Nayra and Tevita want a transistor whose threshold voltage $V_T$ moves as far as possible per volt on the back gate. They compare three film thicknesses in a classical electrostatic model without quantum confinement. The front oxide is 2 nm thick and the back oxide 20 nm, and threshold means a fixed, small number of electrons per area.

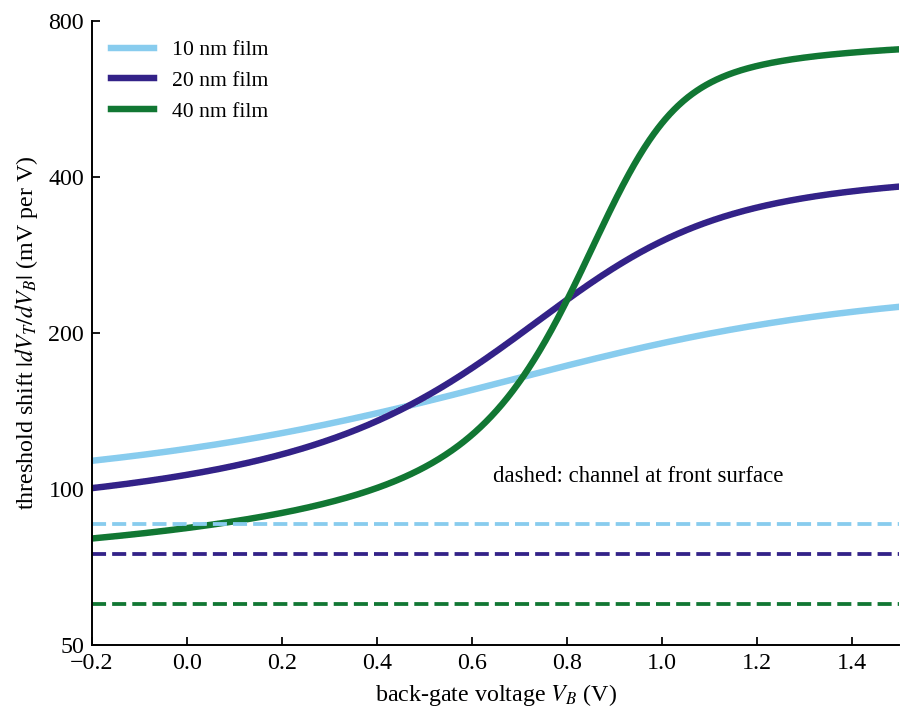

**Tevita:** I see two winners: the 10 nm film at low back-gate voltage, the 40 nm film at high. The 20 nm film is a compromise that never comes first.

**Nayra:** I see three. Find where the light blue and green solid curves cross. If you were right, nothing would lie above that point.

**Tevita:** Dark blue does, clearly. So the middle film has a range of its own, bounded by its crossings with the other two. But why should an intermediate thickness win?

**Nayra:** Ask where the electrons sit. At fixed density the potential pivots about their mean depth $\bar x$, measured from the front surface. Allowing for permittivity, the oxides count as 6 nm and 60 nm of film, so for thickness $t$ in nm

$$\left|\frac{dV_T}{dV_B}\right|=\frac{6+\bar x}{60+t-\bar x}.$$

Read the three heights at the voltage of that crossing, convert them to volts per volt, and solve for $\bar x$.

**Tevita:** I get between 8 and 9 nm in both thicker films, but only about 4.5 nm in the thinnest.

**Nayra:** So the 10 nm film loses because its electrons can't get as far from the front gate. The 40 nm film loses because, at nearly the same depth, its electrons have some 20 nm more film between them and the back gate.

**Tevita:** And at the far right, the electrons have moved towards the back surface. The extra thickness now lies on the front gate's side, in the numerator, and green wins.

**Nayra:** Then choose the bias range first. For operation around 0.2 V, I'd take the 10 nm film; around 1.2 V, the 40 nm one.

**Tevita:** And for 0.6 V, my "compromise".